A dipole that can point only along a field or against it has two energies, and for an isolated dipole their separation is proportional to the field. In a ferroelectric, each dipole also feels its neighbours, which the field has partly aligned. The figure shows what this does in a mean-field model, where every dipole feels the average of all the others. The dipoles have a moment of 2 debye and order on cooling through $T_0=430$ K.

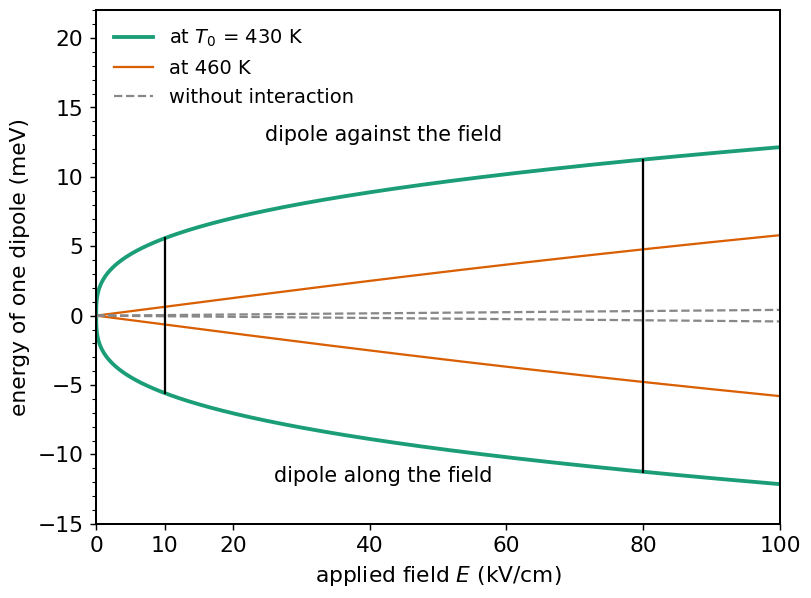

Compare the lengths of the two black bars, which mark the separation at $T_0$. From the left bar to the right one the field grows eightfold; the ratio of the lengths gives the power law. Now follow the same bars only between the orange lines, 30 K higher. There the separation grows between seven and eight times, nearly in proportion to the field.

The difference lies in how much of the separation the neighbours supply. Call the separation $2L$, the dipole moment $p$ and Boltzmann's constant $k$. The mean alignment at temperature $T$ is $\tanh(L/kT)$, and the neighbours contribute $kT_0$ times this alignment to $L$. The applied field $E$ has to cover only the shortfall:

$$pE=L-kT_0\tanh\!\left(\frac{L}{kT}\right).$$

At 460 K the shortfall is, for small $L$, a fixed fraction of $L$, so the response starts out linear. At $T_0$ that fraction is zero. What remains comes from the alignment beginning to saturate, and it is cubic:

$$pE\simeq\frac{L^3}{3(kT_0)^2},\qquad\text{so}\qquad L\propto E^{1/3}.$$

The weaker the field, the more the neighbours multiply its effect: $L/pE$ grows as $E^{-2/3}$. Go from the right bar back to the left one. The separation without interaction, between the straight dashed lines, falls to an eighth, but the black bar only halves. The multiplication is therefore four times as strong at the left bar.

Now use the law where the figure cannot be read. What is the separation at $T_0$ in a field of only 10 V/cm? This is a thousandth of the field at the left bar, so the separation is a tenth of that bar's length, about 1.1 meV. The applied field alone would give less than a ten-thousandth of a millielectronvolt.

Such a response demands a steady temperature. Slightly above $T_0$ the linear shortfall returns, roughly $L(T-T_0)/T_0$. It equals the cubic one when

$$\frac{T-T_0}{T_0}\simeq\frac13\left(\frac{L}{kT_0}\right)^2.$$

Each then takes up half of $pE$, so $L^3$ is half its value at $T_0$, and $L$ has dropped from 0.56 to 0.44 meV. With $kT_0=37$ meV, that happens only about 0.02 K above $T_0$. To see the cube root at 10 V/cm, the temperature must be held much closer than this.

The exponent $1/3$ belongs to the mean-field model. With nearest-neighbour forces on a simple cubic lattice, the polarization at the critical temperature grows more slowly still, roughly as $E^{1/4.8}$.